MEAN VIEW FACTOR BETWEEN FEATURE FLOOR AND MOUTH: COMMENTS ON EACH STEP

Let A be the ratio of depth h to width w for an infinitely long trench, and of depth h to diameter d = 2r for a round hole. Let F be the direct flux of an isotropic gas on the floor, averaged over the floor and divided by the flux on an open flat surface. With

t = √(1 + A²) − A   (1)

the result is

F(trench) = t,   F(hole) = t².   (2)

The premises are as follows. The walls are vertical, and the floor is flat and parallel to the mouth. The gas intensity at the mouth is uniform and the same for all downward directions. Particles fly in straight lines without collisions inside the feature. A particle that meets a wall is no longer counted, whatever happens to it there.

Comment 1, at "isotropic"

What is equal in all directions is the intensity J: the number of particles per unit time, per unit solid angle and per unit area perpendicular to the flight direction. A horizontal surface element dS presents the perpendicular area dS cos θ to particles arriving at angle θ from the vertical. Its flux per solid angle is therefore J cos θ. On an open surface all downward directions contribute:

Γ₀ = J ∫₀^{π/2} cos θ · 2π sin θ dθ = πJ.   (3)

For a gas of number density n and mean speed v̄ with isotropic velocities, J = n v̄/(4π). Equation (3) then gives Γ₀ = n v̄/4.

Comment 2, at "direct"

A point P of the floor receives direct particles from those directions in which it sees the mouth. It sees the whole mouth. To show this, take any point Q of the mouth and project the segment PQ onto the horizontal plane. The projection joins two points of the cross-section, which is a strip for the trench and a disc for the hole. Both shapes are convex, so the projected segment stays inside, and PQ meets no wall on its way.

The local flux ratio is therefore

f(P) = (1/π) ∫ cos θ dΩ, taken over the solid angle of the mouth seen from P.   (4)

F is the average of f over the floor.

Comment 3, at "view factor": which way does it point?

Let G be the integral of dS cos θ dΩ over all straight lines that join floor and mouth. The number of direct arrivals per unit time is JG. Dividing by the floor area S and by Γ₀ = πJ gives

F = G/(πS).   (5)

The same number JG can be compared with the number πJS that enters through the mouth, because mouth and floor have equal areas. The quotient is again G/(πS). So F is also the fraction of entering particles that reach the floor without touching a wall, and 1 − F is the fraction that meets a wall first. For the trench, S and G refer to a unit length.

Comment 4, at "infinite trench": why the third dimension drops out

Describe a flight direction by two angles. Let β be its angle to the cross-sectional plane, and let φ be the angle between its projection on that plane and the vertical. These are latitude and longitude about the trench axis, so

dΩ = cos β dβ dφ,   cos θ = cos β cos φ.

The weight in (4) splits into a product:

cos θ dΩ = (cos² β dβ)(cos φ dφ).   (6)

Whether a line from the floor passes through the mouth depends on φ alone, because the trench has no end along its axis. The angle β therefore runs from −π/2 to π/2 and contributes the factor π/2. Equation (4) becomes

f = ½ ∫ cos φ dφ.   (7)

At distance x from the left wall the mouth extends from sin φ = −x/√(h² + x²) to sin φ = (w − x)/√(h² + (w − x)²). Hence

f(x) = ½ [ x/√(h² + x²) + (w − x)/√(h² + (w − x)²) ].   (8)

Comment 5, at the trench average

The substitution x → w − x turns the second term of (8) into the first, so both have the same average. The two halves add up to

F(trench) = (1/w) ∫₀^w x dx/√(h² + x²) = [√(h² + w²) − h]/w.   (9)

Dividing numerator and denominator by w, with A = h/w, gives √(1 + A²) − A = t. This is the first part of (2). In words, t is the diagonal of the cross-section minus the depth, divided by the width.

Comment 6, at "round hole": a conserved measure of lines

The double integral over two discs can be replaced by a simpler one. Fix a direction and consider a thin bundle of parallel lines in that direction. Where the bundle crosses a surface it cuts out an area dS, and dS |cos θ| is the bundle's perpendicular cross-section, with θ measured from the surface normal. This cross-section is the same wherever the bundle is cut. Therefore

|cos θ| dS dΩ has the same value on every surface that the lines cross.   (10)

The integral G for a given set of lines may thus be evaluated on any pair of surfaces, provided that each line of the set crosses each surface once and no other lines are added.

Comment 7: the sphere through both rims

Place a sphere with its centre on the hole axis at half depth, and with radius

R = √(r² + h²/4).   (11)

It passes through the rim of the mouth and through the rim of the floor. The mouth plane cuts off an upper cap of the sphere, and the floor plane cuts off a lower cap. Both caps have the height

b = R − h/2.   (12)

The caps are geometrical aids; no gas has to move along the extended lines.

The lines that join the two discs are the lines that join the two caps, apart from sets of measure zero. First, take a line through both discs and follow it upward from the mouth. It is then inside the ball and above the mouth plane. It cannot return through that plane, so it leaves the ball through the upper cap. The same argument downward from the floor leads to the lower cap. Conversely, a chord from cap to cap stays inside the ball and must cross both planes. The part of each plane inside the ball is exactly the corresponding disc, so the chord passes through both discs. By (10), G for the discs equals G for the caps.

Comment 8: why the integral over the caps is trivial

Take a point on each cap, joined by a chord of length s. The area element dS₂ at the far end fills the solid angle dΩ = cos θ₂ dS₂/s² seen from the near end, so

G = ∫∫ (cos θ₁ cos θ₂/s²) dS₁ dS₂.   (13)

The normals at both ends lie along radii of the sphere. The two radii and the chord form an isosceles triangle with sides R, R and s, whose base angles are θ₁ and θ₂. Dropping the height onto the base gives

cos θ₁ = cos θ₂ = s/(2R).   (14)

The distance s cancels in (13), and the integrand is the constant 1/(4R²). A spherical cap of height b has the area 2πRb. Therefore

G = (2πRb)²/(4R²) = π²b².   (15)

With the floor area S = πr², equation (5) gives

F(hole) = π²b²/(π · πr²) = (b/r)².   (16)

The square arises because each cap contributes one factor b.

Comment 9: from b/r to the aspect ratio

From (11) and (12), b/r = √(1 + h²/(4r²)) − h/(2r). Since A = h/d = h/(2r), this is

b/r = √(1 + A²) − A = t,   (17)

and (16) becomes F(hole) = t². This completes the proof of (2).

The diameter matters here. If the depth is divided by the radius instead, with a = h/r, then A = a/2 and the same result reads F(hole) = [√(1 + a²/4) − a/2]².

Comment 10: the same result in a form that hides the square

Multiplying (1) by √(1 + A²) + A gives 1, so

1/t = √(1 + A²) + A.   (18)

Squaring (1) and (18) and adding yields t² + 1/t² = 2 + 4A². With X = 2 + h²/r² = 2 + 4A², the view factor of the hole therefore satisfies F + 1/F = X, or F² − XF + 1 = 0. The product of the two roots is 1. Since F cannot exceed 1, the smaller root applies:

F(hole) = ½ [X − √(X² − 4)].   (19)

Equations (19) and (2) are identical for every A ≥ 0.

Comment 11, at "mean": the floor centre gives a different number

For the hole, let P lie on the floor, and let P′ be the point of the mouth vertically above it. Use polar coordinates q, ψ in the mouth plane about P′, and let Q(ψ) be the distance from P′ to the rim. With cos θ = h/√(h² + q²) and dΩ = cos θ · q dq dψ/(h² + q²), equation (4) becomes

f = (1/π) ∫ dψ ∫₀^{Q} h² q dq/(h² + q²)² = (1/2π) ∫ Q²/(h² + Q²) dψ.   (20)

At the centre Q = r for all ψ, so

f(centre, hole) = r²/(h² + r²) = 1/(1 + 4A²).   (21)

At the foot of the wall the rim passes through P′. Then Q = 2r cos ψ for ψ between −π/2 and π/2, and other directions do not enter the mouth. The integrand is 1 − h²/(h² + 4r² cos² ψ). The substitution τ = tan ψ turns the integral of the second term into

∫ h² dτ/(h²τ² + h² + 4r²) = πh/√(h² + 4r²), with τ from −∞ to ∞.

Consequently

f(foot, hole) = ½ [1 − A/√(1 + A²)].   (22)

For the trench, (8) gives 1/√(1 + 4A²) at x = w/2 and 1/(2√(1 + A²)) at x = 0.

Comment 12: the square law holds for means, not point by point

Equations (1) and (18) give A = (1 − t²)/(2t) and √(1 + A²) = (1 + t²)/(2t). Inserting them into the local values yields

hole: centre t²/(1 − t² + t⁴), foot t²/(1 + t²);
trench: centre t/√(1 − t² + t⁴), foot t/(1 + t²).   (23)

For A > 0 we have 0 < t < 1. Then 1 − t² + t⁴ is less than 1 and 1 + t² is greater than 1, so in both shapes the centre lies above the mean and the foot lies below it.

The centre value of the hole is the square of the centre value of the trench, as with the means. At the foot this fails: the hole value is (1 + t²) times the square of the trench value. Multiplying two local trench factors therefore does not give the local flux in a round hole, and it does not replace the derivation through (16).

The ratio of centre to mean in the hole is 1/(1 − t² + t⁴). Its denominator equals (t² − ½)² + ¾, which is smallest at t² = ½. The ratio thus reaches its maximum 4/3 there, at A = √2/4.

Comment 13: shallow and deep limits as checks

At A = 0, t = 1 and both mean view factors equal 1. The derivative of t at A = 0 is −1, and that of t² is −2. To first order in A the hole therefore loses twice as much direct flux as the trench.

For large A, (18) gives 2At → 1, so

F(trench) → 1/(2A),   F(hole) → 1/(4A²),   (24)

in the sense that the quotient of the two sides tends to 1. The second limit can be read off directly: a distant mouth of area πr² fills the solid angle πr²/h² near the vertical, and division by π gives r²/h² = 1/(4A²).

The mean view factor F is plotted against the aspect ratio A for the trench and the round hole, together with their deep limits, on logarithmic axes. The hole lies below the trench throughout, and the ratio between them grows with A. Both curves approach their limits from below.

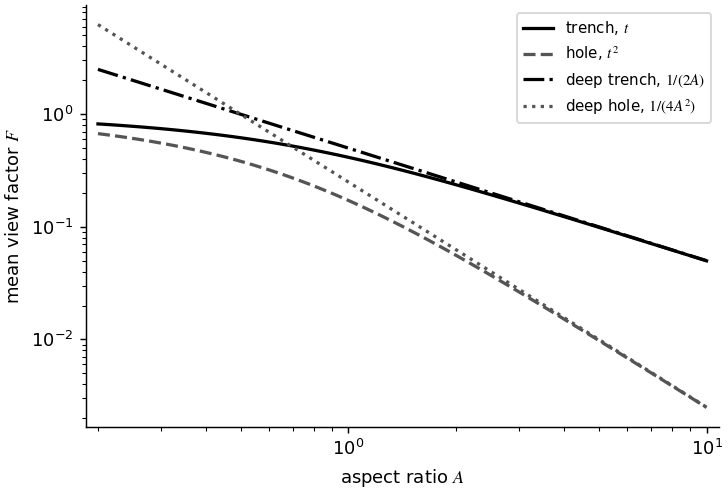

Comment 14: numerical illustration, a GaAs backside via of aspect ratio 1

Take a round via with depth h = 100 µm and diameter d = 100 µm. No property of GaAs enters, because the premises leave geometry as the only input to F.

The sphere through both rims has the radius R = 70.7 µm. Each cap has the height b = R − h/2 = 20.7 µm. Division by r = 50 µm gives t = 0.4142, and the mean view factor is

F(hole) = t² = 0.1716.

So 17.2 % of the particles that enter the via reach its floor directly, and 82.8 % meet the wall first. The local flux ratio is 0.200 at the centre of the floor and 0.146 at the foot of the wall. An infinite trench with the same A has the mean 0.4142.

For absolute fluxes, take a model gas of hard spheres with the mass of a chlorine atom, 35.45 amu, at 300 K and a pressure p of 1 Pa. With an assumed collision diameter σ = 0.4 nm, its mean free path kT/(√2 πσ²p) is 5830 µm, where k is the Boltzmann constant. The longest direct path in the via is √(h² + d²) = 141 µm, so the mean free path is 41 times as long. The illustration adopts the premise of collision-free flight on this basis.

For a Maxwellian gas of particle mass m, v̄ = √(8kT/(πm)) and n = p/(kT). Comment 1 then gives Γ₀ = p/√(2πmkT) = 2.55 × 10¹⁸ cm⁻² s⁻¹. The mean direct flux on the via floor is

F(hole) · Γ₀ = 4.38 × 10¹⁷ cm⁻² s⁻¹.